Dear colleague,

You want the rate at which an interstitial iron atom in silicon leaves one tetrahedral site for the next. Take N moving atoms, the iron and the silicon around it, inside an outer crystal that is held fixed. The jump rate through one saddle is

r = (ν_1 ν_2 … ν_3N) / (ν′_1 ν′_2 … ν′_3N−1) · exp(−E_m/kT).   (1)

Here k is Boltzmann's constant, and E_m is the potential energy at the saddle minus that at the minimum. The ν_i are the normal frequencies at the minimum, and the ν′_j are the real ones at the saddle. All are in cycles per second. With angular frequencies ω = 2πν, the same rate reads

r = (1/2π) · (Π ω_i / Π ω′_j) · exp(−E_m/kT).   (2)

I derive this twice, first by counting crossings and then by solving a kinetic equation.

COMMON GROUND

Let n = 3N. Scale each Cartesian displacement x_i by the root of its atom's mass, q_i = √m_i · x_i, and let p_i = dq_i/dt. The energy is then H = Σ p_i²/2 + V(q), so every coordinate has unit mass, and a rotation to normal modes leaves the kinetic energy and the volume element unchanged.

Put V = 0 at the minimum. In normal coordinates Q_i there,

V = Σ ω_i² Q_i²/2,   i = 1 … n.

At the saddle one direction, s, runs downhill both ways, with s < 0 on the side of the starting site. The other n−1 directions u_j run uphill:

V = E_m − ω_b² s²/2 + Σ ω′_j² u_j²/2,   j = 1 … n−1.

No frequency is zero. The imaginary frequency belonging to s does not appear in (1).

FIRST DERIVATION: COUNTING CROSSINGS

Draw a surface through the saddle that separates the two sites. Near the saddle it is the plane s = 0. Let the starting well be in thermal equilibrium, with density proportional to exp(−H/kT), and count each outward crossing as one jump.

In a short time dt, a system with momentum p > 0 along s crosses if it lies within p dt of the surface. The rate is therefore the mean of p over outward momenta, with inward ones counted as zero, times the probability per unit length in s of being at the surface.

Step 1, the momentum. The other momenta cancel between numerator and denominator, which leaves

∫_0^∞ p exp(−p²/2kT) dp / ∫_−∞^∞ exp(−p²/2kT) dp = kT / √(2πkT) = √(kT/2π).

Step 2, the positions. Each uphill direction gives a Gaussian integral, √(2πkT)/ω. There are n−1 of them on the surface and n in the well:

∫_surface exp(−V/kT) / ∫_well exp(−V/kT)
= exp(−E_m/kT) · (2πkT)^((n−1)/2) / Π ω′_j · Π ω_i / (2πkT)^(n/2)
= exp(−E_m/kT) · (Π ω_i / Π ω′_j) / √(2πkT).

Step 3, the product. Since √(kT/2π) / √(2πkT) = 1/2π, the temperature drops out of the prefactor and (2) follows. Replacing ω by 2πν puts n factors of 2π above the line. Below it stand n−1 from the saddle and one from the prefactor. They cancel, which gives (1).

SECOND DERIVATION: A STEADY CURRENT OVER THE SADDLE

Now make no assumption about which crossings count. Let each scaled coordinate feel a friction rate γ and the thermal noise that belongs to it. The density ρ(q, p, t) obeys the Fokker–Planck equation

∂ρ/∂t = Σ [ −p_i ∂ρ/∂q_i + (∂V/∂q_i) ∂ρ/∂p_i + γ ∂/∂p_i (p_i ρ + kT ∂ρ/∂p_i) ].

Feed the starting well so that it keeps its equilibrium density, and remove whatever arrives in the next well. We need the steady current between them.

Step 1, reduce to one direction. Write ρ = F · exp(−H/kT)/Z, with Z normalising the starting well to one system. Because γ is the same for all scaled coordinates, the saddle modes separate and F can depend on s and its momentum p alone. Setting ∂ρ/∂t = 0 gives

−p ∂F/∂s − ω_b² s ∂F/∂p − γ p ∂F/∂p + γkT ∂²F/∂p² = 0.

Step 2, solve it. Try F = F(w) with w = p − c s. Then

[(c − γ) p − ω_b² s] F′ + γkT F″ = 0.

The bracket is a multiple of w if c(c − γ) = ω_b². Put λ = c − γ. Then λ(λ + γ) = ω_b², whose positive root is

λ = √(γ²/4 + ω_b²) − γ/2.

The negative root would make F′ grow without bound. What remains is γkT F″ = −λ w F′, so F′ is a Gaussian. F must tend to 1 on the starting side, where w → +∞, and to 0 on the far side, where w → −∞. Hence

F(w) = √(λ/(2πγkT)) ∫_−∞^w exp(−λz²/(2γkT)) dz.

Step 3, the current through s = 0. Integrating by parts,

∫ p F(p) exp(−p²/2kT) dp = kT ∫ F′(p) exp(−p²/2kT) dp = kT √(λ/(λ + γ)) = kT λ/ω_b.

The last step uses λ + γ = ω_b²/λ. The other n−1 modes at the saddle each contribute 2πkT/ω′_j, from position and momentum together. The well has Z = (2πkT)^n / Π ω_i. Collecting factors,

r_γ = (λ/ω_b) · (1/2π) · (Π ω_i / Π ω′_j) · exp(−E_m/kT).   (3)

Step 4, weak friction at the saddle. As γ → 0 with the well kept in equilibrium, λ/ω_b → 1 and (3) becomes (2). In the same limit F becomes a step: 1 for p > ω_b s and 0 for p < ω_b s. On the surface s = 0 the outward momenta alone are filled. The first derivation put that in by hand; here it comes out of the equation.

WHAT EACH ROUTE ASSUMES

Both routes assume
– classical motion, which requires hν ≪ kT for the frequencies involved;
– E_m ≫ kT, with the relevant parts of the well and the saddle region harmonic;
– a starting well that stays in thermal equilibrium while it loses systems.

The first route adds that each outward crossing is a completed jump, with no return through the surface. It needs no model of friction.

The second route replaces that assumption by a dynamical model: friction without memory, equal for all scaled coordinates. It then calculates the effect of returns, which is the factor λ/ω_b in (3). To reach (1) it needs γ ≪ ω_b at the saddle, while enough energy is still exchanged to keep the well in equilibrium.

The steady-current rate (3) is compared with the crossing rate (2) in the plot, as the friction γ varies at fixed ω_b, with the well kept in equilibrium and the other frequencies, E_m and T the same for both. The two agree at γ = 0, and the steady-current rate falls further below the other as friction grows. At γ = ω_b it is 0.618 of the crossing rate.

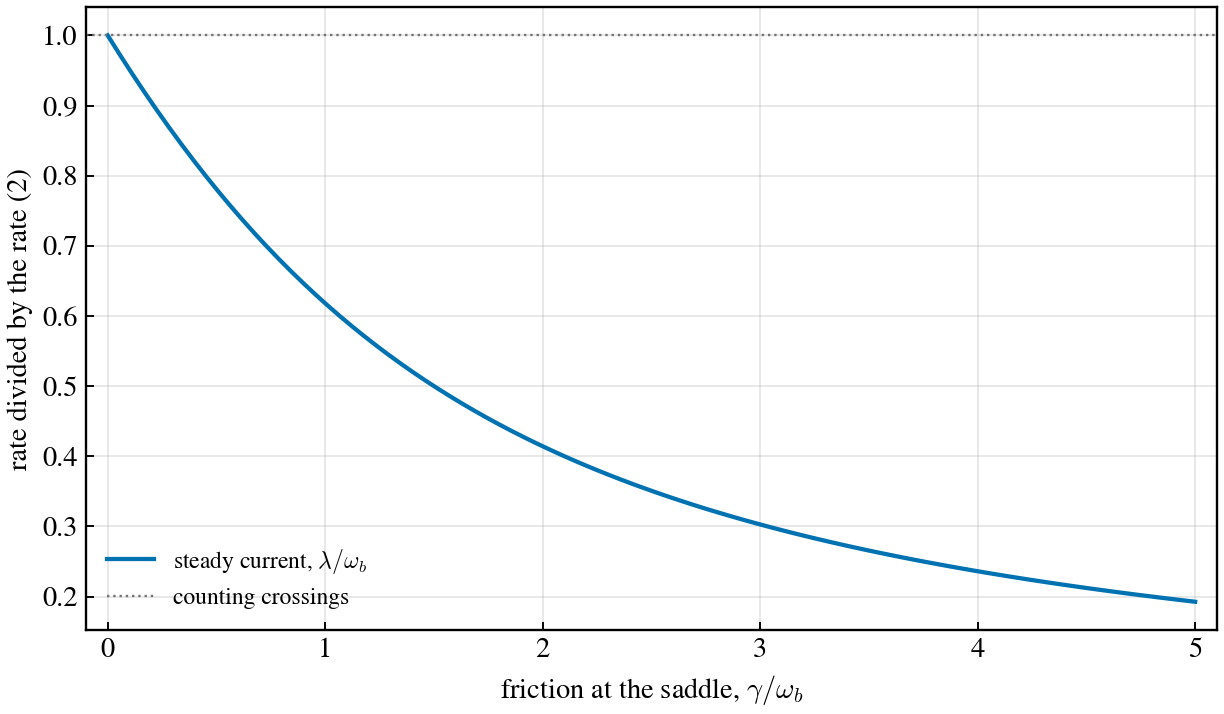

IRON IN A SIMPLE MODEL

Let the iron atom alone move, in the potential of silicon atoms held at their lattice sites, so N = 1. Tetrahedral symmetry makes the three frequencies at the minimum equal; call them ν_0. Assume that the saddle is the hexagonal site midway between two neighbouring tetrahedral sites. Its threefold axis makes the two transverse frequencies equal; call them ν_t. Then (1) becomes

r = (ν_0³/ν_t²) · exp(−E_m/kT).

The following values are assumed for the model and are not measurements on iron in silicon: ν_0 = 5 × 10¹² s⁻¹, ν_t = 6 × 10¹² s⁻¹ and E_m = 0.7 eV. The prefactor is 3.47 × 10¹² s⁻¹. At 900 K the rate through one saddle is 4.18 × 10⁸ s⁻¹. The ratios behind the shared assumptions are E_m/kT = 9.03 and hν_t/kT = 0.320.

To see what returns would do, add a heat bath with an assumed friction rate γ = 5 × 10¹² s⁻¹ and an assumed ω_b/2π = 4 × 10¹² s⁻¹. Equation (3) then multiplies the rate by λ/ω_b = 0.905.

For a diffusion coefficient, count the exits. A tetrahedral site has four equivalent neighbours at distance d, so the total jump rate is 4r. The four jump vectors add to zero. If successive jumps are independent, the cross terms in the mean square displacement vanish, and it grows as 4r d² t. Setting this equal to 6Dt gives

D = (2/3) r d².

With an assumed d = 0.24 nm and the frictionless rate, the model gives D = 1.60 × 10⁻⁷ cm²/s at 900 K.